## Two carriers and their balances

Autoxidation of tetralin, written RH, is a chain with two alternating carriers: the alkyl radical X = R• and the peroxyl radical Y = RO₂•.

$$\mathrm{R^\bullet + O_2 \to RO_2^\bullet},\qquad \mathrm{RO_2^\bullet + RH \to ROOH + R^\bullet}$$

The premises are these.

1. The liquid is well mixed and isothermal, with [O₂] and [RH] held constant. The propagation steps are irreversible and have the constant frequencies $a=k_\mathrm{O}[\mathrm{O_2}]$ for X → Y and $b=k_p[\mathrm{RH}]$ for Y → X.
2. Carriers are generated at the constant total rate $r_i$, all of them as X.
3. Carriers disappear by the pair reactions X + X, X + Y and Y + Y, whose products are inert. The positive constants $k_{XX}$, $k_{XY}$, $k_{YY}$ count reaction events, so the event rates are $k_{XX}[X]^2$, $k_{XY}[X][Y]$ and $k_{YY}[Y]^2$. Each event removes two carriers.
4. Both carriers are in a steady state (Bodenstein's condition).

**Predict:** how many X and how many Y does each termination event remove?

An XX event removes two X, a YY event removes two Y, and an XY event removes one of each. The steady balances are therefore

$$0=r_i-a[X]+b[Y]-2k_{XX}[X]^2-k_{XY}[X][Y],$$

$$0=a[X]-b[Y]-k_{XY}[X][Y]-2k_{YY}[Y]^2.$$

These equations have exactly one positive solution. The Y balance gives

$$[X]=\frac{b[Y]+2k_{YY}[Y]^2}{a-k_{XY}[Y]},\qquad 0<[Y]<\frac{a}{k_{XY}}.$$

As $[Y]$ runs through this interval, $[X]$ rises continuously from zero to infinity. The total carrier loss does the same, so it equals $r_i$ exactly once.

## What survives when the balances are added

**Predict:** which terms cancel in the sum of the two balances?

Propagation converts one carrier into the other, so $a[X]$ and $b[Y]$ cancel. What remains is

$$r_i=2k_{XX}[X]^2+2k_{XY}[X][Y]+2k_{YY}[Y]^2. \tag{1}$$

The Y balance alone gives the difference between the two propagation rates:

$$a[X]-b[Y]=k_{XY}[X][Y]+2k_{YY}[Y]^2. \tag{2}$$

The right side of (2) is positive. Term by term it is no larger than the right side of (1), so

$$0<a[X]-b[Y]\le r_i. \tag{3}$$

## The long-chain reduction

**Predict:** what does (3) say when each propagation rate is much larger than $r_i$?

The difference is then small compared with either rate. The long-chain reduction replaces both rates by one common value $r$:

$$a[X]=b[Y]=r,\qquad [X]=\frac ra,\qquad [Y]=\frac rb.$$

Equation (1) fixes this value. Substitution gives

$$r_i=r^2S,\qquad S=\frac{2k_{XX}}{a^2}+\frac{2k_{XY}}{ab}+\frac{2k_{YY}}{b^2},$$

and the positive root is

$$\boxed{\,r=\left(\frac{r_i}{2k_{XX}/a^2+2k_{XY}/(ab)+2k_{YY}/b^2}\right)^{1/2}}$$

The chain length is defined as $\nu=r/r_i$, the number of propagation cycles per generated carrier.

## A bound on the error

Let $J=a[X]$ and $K=b[Y]$ be the propagation rates of the full steady state. Equation (1) becomes

$$r_i=Q(J,K),\qquad Q(J,K)=\frac{2k_{XX}}{a^2}J^2+\frac{2k_{XY}}{ab}JK+\frac{2k_{YY}}{b^2}K^2.$$

**Predict:** does $r$ lie above both rates, below both, or between them?

All coefficients of $Q$ are positive, so $Q$ increases with each argument. Since $K<J$,

$$Q(K,K)<Q(J,K)<Q(J,J).$$

The outer members are $K^2S$ and $J^2S$, and the middle one is $r_i=r^2S$. Hence $K<r<J$. Because (3) limits the gap $J-K$ to $r_i$,

$$0<\frac{J-r}{r}<\frac{r_i}{r}=\frac1\nu,\qquad 0<\frac{r-K}{r}<\frac1\nu.$$

The relative error of either propagation rate is thus smaller than the inverse chain length.

## The leading error term

Set $u=J/r$, $v=K/r$ and $\varepsilon=r_i/r$. Define the shares of termination in the reduced solution,

$$w_{XX}=\frac{2k_{XX}r^2}{a^2r_i},\qquad w_{XY}=\frac{2k_{XY}r^2}{ab\,r_i},\qquad w_{YY}=\frac{2k_{YY}r^2}{b^2r_i},$$

which add up to 1. Equations (1) and (2) become

$$w_{XX}u^2+w_{XY}uv+w_{YY}v^2=1,\qquad u-v=\varepsilon\left(\tfrac12w_{XY}uv+w_{YY}v^2\right).$$

Hold the shares fixed and let $\varepsilon\to0$. The positive solution at $\varepsilon=0$ is $u=v=1$. There the Jacobian determinant of the two equations with respect to $u$ and $v$ is $-2(w_{XX}+w_{XY}+w_{YY})=-2$. It is nonzero, so by the implicit function theorem $u$ and $v$ have expansions $u=1+\varepsilon u_1+O(\varepsilon^2)$ and $v=1+\varepsilon v_1+O(\varepsilon^2)$.

Let $\varphi=\tfrac12w_{XY}+w_{YY}$, the fraction of carriers that terminate as Y in the reduced solution. Then $2w_{XX}+w_{XY}=2(1-\varphi)$ and $w_{XY}+2w_{YY}=2\varphi$. The terms linear in $\varepsilon$ give

$$(1-\varphi)u_1+\varphi v_1=0,\qquad u_1-v_1=\varphi.$$

**Predict:** which rate loses its first-order error when nearly all carriers terminate as Y?

Solving the pair gives $u_1=\varphi^2$ and $v_1=-\varphi(1-\varphi)$, so

$$\frac{a[X]}{r}=1+\frac{\varphi^2}{\nu}+O(\nu^{-2}),\qquad \frac{b[Y]}{r}=1-\frac{\varphi(1-\varphi)}{\nu}+O(\nu^{-2}).$$

As $\varphi\to1$, the first-order error vanishes for $b[Y]$, the rate of hydroperoxide formation in the propagation step.

## The effect of oxygen pressure

Let the liquid be in equilibrium with oxygen at partial pressure $P$ and obey Henry's law, $[\mathrm{O_2}]=sP$. Then $a=k_\mathrm{O}sP$, while $b$ does not depend on $P$.

**Predict:** does $r$ grow without limit as $P$ rises?

The first two terms of $S$ fall as $P$ rises, but the third stays. At fixed $r_i$, the reduced rate therefore rises towards a ceiling:

$$r\to r_\infty=b\sqrt{\frac{r_i}{2k_{YY}}}\qquad(P\to\infty).$$

In the other direction, $a^2S\to2k_{XX}$, so the reduced formula gives

$$\frac ra\to\sqrt{\frac{r_i}{2k_{XX}}}\qquad(P\to0).$$

Here $r$ becomes proportional to $P$, and $\nu=r/r_i$ tends to zero. The long-chain condition therefore sets a lower limit on the usable pressure at fixed $r_i$.

## Numerical illustration: a model tetralin liquid

All kinetic and solubility parameters below are assumed, so the results belong to the model.

| Assumed parameter | Value | Unit |
|---|---:|---|
| $k_\mathrm{O}$ | 10⁶ | m³ mol⁻¹ s⁻¹ |
| $k_p$ | 0.006 | m³ mol⁻¹ s⁻¹ |
| $k_{XX}$ | 10⁶ | m³ mol⁻¹ s⁻¹ |
| $k_{XY}$ | 10⁶ | m³ mol⁻¹ s⁻¹ |
| $k_{YY}$ | 4000 | m³ mol⁻¹ s⁻¹ |
| [RH] | 7000 | mol m⁻³ |
| $s$ | 8 × 10⁻⁵ | mol m⁻³ Pa⁻¹ |
| $r_i$ | 10⁻⁵ | mol m⁻³ s⁻¹ |

These values give $b$ = 42 s⁻¹. At the lowest pressure considered, 10 Pa, $a$ = 800 s⁻¹ and the boxed formula gives $r$ = 3.86 × 10⁻⁴ mol m⁻³ s⁻¹.

**Predict:** as the pressure rises, which way does $\varphi$ move?

The reduced results at three pressures are:

| $P$ / Pa | $r$ / (mol m⁻³ s⁻¹) | $\nu$ | $\varphi$ |
|---:|---:|---:|---:|
| 10 | 3.86 × 10⁻⁴ | 38.6 | 0.510 |
| 100 | 9.75 × 10⁻⁴ | 97.5 | 0.714 |
| 100000 | 0.00148 | 148 | 0.999 |

The fraction $\varphi$ rises: more oxygen shifts termination towards Y. Solving the two full balances numerically gives the actual errors, here divided by $r_i$ and set beside their leading terms:

| $P$ / Pa | $(a[X]-r)/r_i$ | $\varphi^2$ | $(r-b[Y])/r_i$ | $\varphi(1-\varphi)$ |
|---:|---:|---:|---:|---:|
| 10 | 0.261 | 0.261 | 0.249 | 0.250 |
| 100 | 0.509 | 0.510 | 0.204 | 0.204 |
| 100000 | 0.999 | 0.999 | 6.55 × 10⁻⁴ | 6.55 × 10⁻⁴ |

Every error is positive and smaller than $r_i$, as the bound requires. Between the lowest and highest pressures the reduced rate grows by a factor of 3.85, and at the highest pressure it reaches a fraction 0.9993 of its ceiling $r_\infty$ = 0.00148 mol m⁻³ s⁻¹.

The reduced rate $r$ is set against its low-pressure limit $a\sqrt{r_i/(2k_{XX})}$ and its ceiling $r_\infty$ as $P$ varies, with $r_i$ = 10⁻⁵ mol m⁻³ s⁻¹ and the other assumed parameters held at their tabulated values. The curve leaves the proportional line and bends gradually towards the ceiling, staying below both. At low pressure it falls through the level $r=r_i$, where $\nu=1$ and the long-chain condition no longer holds.

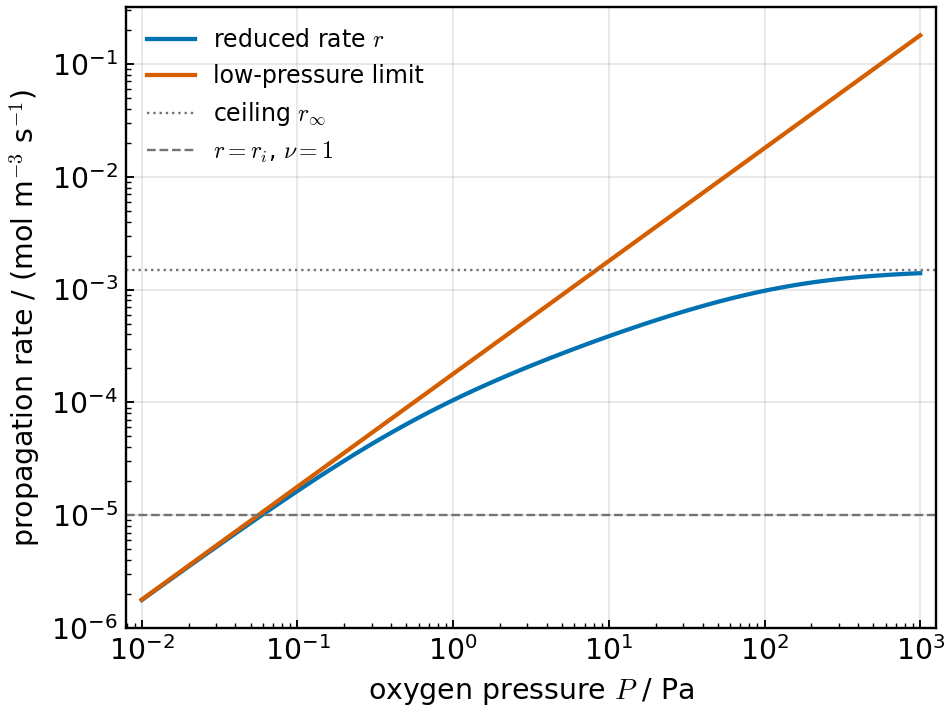

